**Question**

A particle of charge $q$ is tied to a flux $\Phi$ and moves in a plane. Taking a charge halfway round a flux gives the Aharonov–Bohm phase $q\Phi/2\hbar$. When two such composites are exchanged, each charge goes halfway round the other's flux, so I count $q\Phi/\hbar$. Does this count hold both for a real flux tube and for flux attached by a Chern–Simons constraint? What is the spin in each case, and what comes out for an electron with two flux quanta at $\nu=1/2$ in graphene?

**Answer**

Your count holds for a tube of Maxwell flux, while Chern–Simons flux gives half of it. The shift of the spin is halved as well, so that $s=\theta/2\pi \pmod 1$ in both cases. To show this, I compute the spin $s$ and the exchange angle $\theta$ separately.

### 1. Premises and conventions

- Units are SI, $q$ carries its sign, angles increase counterclockwise in the $xy$ plane, and flux is positive along $+z$. Define $\eta=q\Phi/h$.
- The composites are identical and in the same internal state. A hard core keeps them from overlapping.
- Without flux, a composite is a boson with spin $s_0=0$ and exchange angle $\theta_0=0$, or a fermion with $s_0=1/2$ and $\theta_0=\pi$. Either way $s_0=\theta_0/2\pi$.
- The **spin** $s$ is the kinetic angular momentum of one composite about its centre, in units of $\hbar$ and including $s_0$. "Kinetic" means built from the gauge-invariant momentum $\boldsymbol\Pi=\mathbf p-q\mathbf A$.
- The **exchange angle** is defined in the gauge in which the flux has been removed from the two-body Hamiltonian. There the wave function gains the factor $e^{i\theta}$ when continued through a counterclockwise exchange.

Outside a rotationally symmetric flux centred at the origin, Stokes' theorem gives

$$\mathbf A(\mathbf r)=\frac{\Phi}{2\pi}\frac{\hat{\mathbf z}\times\mathbf r}{r^2}=\frac{\Phi}{2\pi}\nabla\varphi, \tag{1}$$

where $\varphi$ is the polar angle of $\mathbf r$. Two properties follow:

$$\mathbf A(-\mathbf r)=-\mathbf A(\mathbf r),\qquad \dot{\mathbf r}\cdot\mathbf A(\mathbf r)=\frac{\Phi}{2\pi}\dot\varphi. \tag{2}$$

### 2. Spin with Maxwell flux

Take a neutral, rigid, infinitely long tube along $z$, and bind the charge outside it by a central potential. By (1), $rA_\varphi=\Phi/2\pi$, so

$$L_{\rm kin}=(\mathbf r\times\boldsymbol\Pi)_z=-i\hbar\,\partial_\varphi-\frac{q\Phi}{2\pi}.$$

The potential (1) is single-valued, and so is the orbital wave function in this gauge. Its angular factor is therefore $e^{im\varphi}$ with integer $m$, and

$$L_{\rm kin}=\hbar\left(m-\frac{q\Phi}{h}\right). \tag{3}$$

Faraday's law gives the same shift. Raising the flux from zero induces $E_\varphi=-\dot\Phi/2\pi r$, and the torque $qrE_\varphi=-q\dot\Phi/2\pi$ integrates to $-q\Phi/2\pi$ at any radius. Adding $s_0$ to (3), we have

$$s_{\rm M}=s_0-\eta \pmod 1. \tag{4}$$

### 3. Two composites with Maxwell flux

Keep the electromagnetic interaction to first order in the velocities. A tube moving with velocity $\mathbf u$ has, by a Lorentz boost of its rest-frame potentials, the vector potential (1) about its instantaneous position and the scalar potential $V=\mathbf u\cdot\mathbf A$. Its electric field is then $-\nabla V-\partial_t\mathbf A=-\mathbf u\times\mathbf B$, which vanishes outside the tube, as $\mathbf B$ does. Two separate tubes therefore do not interact, and the two charges interact through the central Coulomb potential.

To count the charge–tube terms, eliminate the field. The action is a field part $S_{\rm f}$, quadratic in the potentials, plus a source part $S_{\rm s}$, linear in them. Scaling the solution by $\lambda$ gives $\lambda^2S_{\rm f}+\lambda S_{\rm s}$, which must be stationary at $\lambda=1$. Hence $S_{\rm f}=-S_{\rm s}/2$, and the total is $S_{\rm s}/2$.

For each charge–tube pair, $S_{\rm s}$ contains two terms: the charge in the potentials of the tube, and the tube's current in the potentials of the charge. They are equal, because the Green function of the Maxwell field is symmetric. Half their sum is one of them, so a charge with velocity $\mathbf v$ and a tube contribute

$$q(\mathbf v\cdot\mathbf A-V)=q(\mathbf v-\mathbf u)\cdot\mathbf A.$$

By (2), this is $q\Phi/2\pi$ times the rate of turning of the vector from tube to charge.

From here on let $\varphi$ be the angle of $\mathbf r=\mathbf r_1-\mathbf r_2$, the separation of the two centres. Since the composites stay apart, the angles of the two tube-to-charge vectors differ from those of $\pm\mathbf r$ by single-valued functions. Their sum is symmetric under exchange, so a gauge transformation removes it without changing $\theta_0$. Adding charge 1 with tube 2 and charge 2 with tube 1 gives

$$L_{\rm M}=q(\mathbf v_1-\mathbf v_2)\cdot\mathbf A(\mathbf r)+q(\mathbf v_2-\mathbf v_1)\cdot\mathbf A(-\mathbf r)=2\hbar\eta\,\dot\varphi. \tag{5}$$

### 4. Two composites with Chern–Simons flux

Now there are no tubes. The charge density $\rho$ and current $\mathbf j$ couple to a planar gauge field $(a_0,\mathbf a)$ with Lagrangian density

$$\mathcal L=\kappa a_0b+\frac{\kappa}{2}\left(a_x\dot a_y-a_y\dot a_x\right)+\mathbf j\cdot\mathbf a-\rho a_0, \tag{6}$$

where $b=\partial_xa_y-\partial_ya_x$. Take each charge to be a small, rigid, rotationally symmetric disc.

The field $a_0$ is a Lagrange multiplier, and varying it gives the constraint

$$\kappa b=\rho. \tag{7}$$

Each charge thus carries the flux $\Phi=q/\kappa$, and the first and last terms of (6) cancel.

For conserved charge, the transformation $\mathbf a\to\mathbf a+\nabla\Lambda$, $a_0\to a_0-\dot\Lambda$ changes (6) by total derivatives. We may therefore choose $\nabla\cdot\mathbf a=0$ and write $\mathbf a=\hat{\mathbf z}\times\nabla\chi$, with $\nabla^2\chi=\rho/\kappa$. Then

$$a_x\dot a_y-a_y\dot a_x=\partial_x(\chi\,\partial_y\dot\chi)-\partial_y(\chi\,\partial_x\dot\chi).$$

On a large circle of radius $R$, $\chi$ grows as $\ln R$, while $\nabla\dot\chi$ falls at least as $R^{-2}$ because the total charge is constant. The boundary integral is of order $(\ln R)/R$ and tends to zero, so the second term of (6) drops out too.

What remains is $\int\mathbf j\cdot\mathbf a\,d^2r$. A disc's own potential is azimuthal and averages to zero over that disc. The potential of the other disc is (1), whose components are harmonic there and average to their values at the centre. Using (2),

$$L_{\rm CS}=q\mathbf v_1\cdot\mathbf A(\mathbf r)+q\mathbf v_2\cdot\mathbf A(-\mathbf r)=\hbar\eta\,\dot\varphi. \tag{8}$$

This is half of (5). The missing terms are those that came from the scalar potential: in (6), the constraint cancels $-\rho a_0$ against the Chern–Simons term.

### 5. Spin with Chern–Simons flux

Let $f(r)$ be the fraction of one disc's charge within radius $r$ of its centre. By (7), the flux within that radius is $\Phi f(r)$, so $ra_\varphi=\Phi f/2\pi$.

The kinetic momentum of a charge element $dq=q\,df$ is its canonical momentum minus $\mathbf a\,dq$. The canonical angular momentum generates rotations of the single-valued wave function, so it equals $\hbar(s_0+m)$. The kinetic angular momentum differs from it by

$$-\int ra_\varphi\,dq=-\frac{q\Phi}{2\pi}\int_0^1f\,df=-\frac{q\Phi}{4\pi}.$$

The profile has dropped out, so the result survives the limit of a point charge:

$$s_{\rm CS}=s_0-\frac{\eta}{2}\pmod 1. \tag{9}$$

In (4) the whole charge encircles the whole flux. Here a charge element encircles, on average, half of it.

### 6. The exchange angle

Both (5) and (8) add a term $\hbar\alpha\dot\varphi$ to the flux-free Lagrangian, with $\alpha_{\rm M}=2\eta$ and $\alpha_{\rm CS}=\eta$. This term adds $\hbar\alpha\nabla_i\varphi$ to the canonical momentum of composite $i$. Whatever the form of the kinetic energy, the Hamiltonian is then the flux-free one with $\mathbf p_i$ replaced by $\mathbf p_i-\hbar\alpha\nabla_i\varphi$.

An exchange is $\varphi\to\varphi+\pi$ at fixed centre of mass, and in this gauge $\psi(\varphi+\pi)=e^{i\theta_0}\psi(\varphi)$. Put $\psi=e^{i\alpha\varphi}\tilde\psi$. Since

$$(\mathbf p_i-\hbar\alpha\nabla_i\varphi)\,e^{i\alpha\varphi}\tilde\psi=e^{i\alpha\varphi}\,\mathbf p_i\tilde\psi,$$

the function $\tilde\psi$ obeys the flux-free Schrödinger equation. Its boundary condition is

$$\tilde\psi(\varphi+\pi)=e^{i(\theta_0-\pi\alpha)}\tilde\psi(\varphi),\qquad\text{so}\qquad\theta=\theta_0-\pi\alpha. \tag{10}$$

Your count is the phase of the action along a counterclockwise exchange, $+\pi\alpha$. It enters (10) with the opposite sign because the gauge transformation takes it out of the Hamiltonian and into the boundary condition.

Collecting (4), (9) and (10):

| Flux | Phase along the path, $\pi\alpha$ | $\theta-\theta_0$ | $s-s_0 \pmod 1$ |
|---|---|---|---|
| Maxwell | $q\Phi/\hbar$ | $-q\Phi/\hbar$ | $-q\Phi/h$ |
| Chern–Simons | $q\Phi/2\hbar$ | $-q\Phi/2\hbar$ | $-q\Phi/2h$ |

In each row the spin shift is $-\alpha/2$ and the angle shift is $-\pi\alpha$. With $s_0=\theta_0/2\pi$, this gives

$$\boxed{\,s=\frac{\theta}{2\pi}\pmod 1\,}$$

for non-overlapping composites under the premises above. For integer $\eta$, Maxwell flux leaves the statistics unchanged. Chern–Simons flux leaves it unchanged for even $\eta$ and interchanges bosons and fermions for odd $\eta$.

### 7. An electron with two flux quanta at $\nu=1/2$

Model the graphene sheet as one species of electrons, with spin and valley assumed frozen and any sublattice label left out of the spin. Then $q=-e$, $s_0=1/2$ and $\theta_0=\pi$. Let $n$ be their density in the partly filled Landau level, so that $\nu=nh/eB$.

In a field of 10 T along $+z$, half filling means a density of 1.21 × 10¹¹ cm⁻². Attach two flux quanta opposite to the field, $\Phi=-2h/e$, which is −8.27 × 10⁻¹⁵ Wb. Then $\eta=2$, and the formulas give, before any reduction modulo $2\pi$ or 1:

| Flux | $\alpha$ | $\theta/\pi$ | $s$ |
|---|---|---|---|
| Chern–Simons | 2.0 | -1.0 | -0.5 |
| Maxwell | 4.0 | -3.0 | -1.5 |

Both composites are fermions with half-integer spin, but their values of $\alpha$ differ. To see the effect, carry one composite counterclockwise round a circle of radius $R_0$, with the others held fixed and replaced by their mean density. Each of the $N=\pi R_0^2n$ enclosed composites contributes the phase $2\pi\alpha$, so the total phase is

$$-\frac{eB\,\pi R_0^2}{\hbar}+2\pi\alpha N=2\pi N\left(\alpha-\frac1\nu\right).$$

For a radius of 100 nm, the mean number enclosed is 38.0, and the applied field contributes −477 rad. The Maxwell pair terms (5) would contribute 955 rad, twice what is needed to cancel it. The Chern–Simons pair terms (8) contribute 477 rad and do cancel it. In this model, the electron with two Chern–Simons flux quanta at $\nu=1/2$ is therefore a fermion of half-integer spin moving in zero mean field, $B+n\Phi=0$.

The plot below shows the pair phase $2\pi\alpha N$ against the filling factor for both kinds of flux, with $\eta=2$, $B=10$ T and $R_0=100$ nm held fixed, together with the magnitude of the applied field's phase, 477 rad. The Maxwell line rises twice as steeply as the Chern–Simons line. Each cancels the applied field's phase where it crosses the horizontal line, at $\nu=1/\alpha$: this is $\nu=1/2$ for Chern–Simons flux, but $\nu=1/4$ for Maxwell flux.

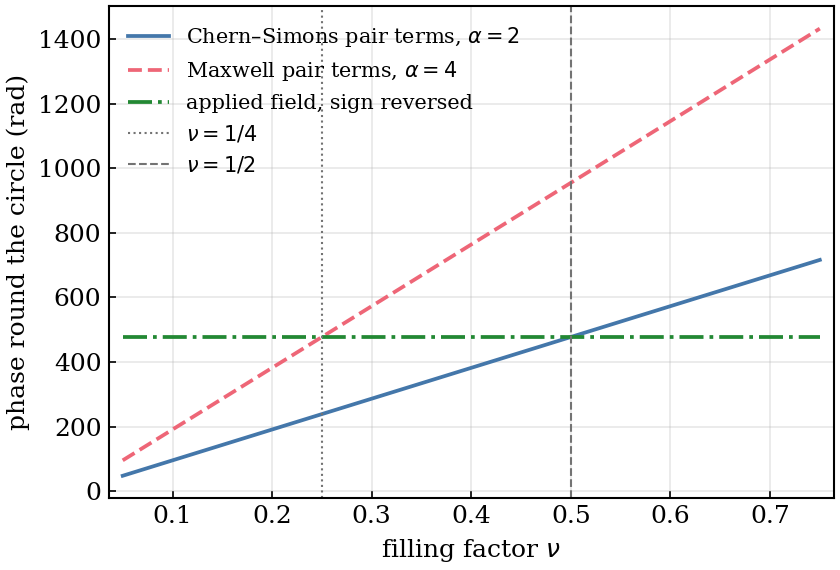

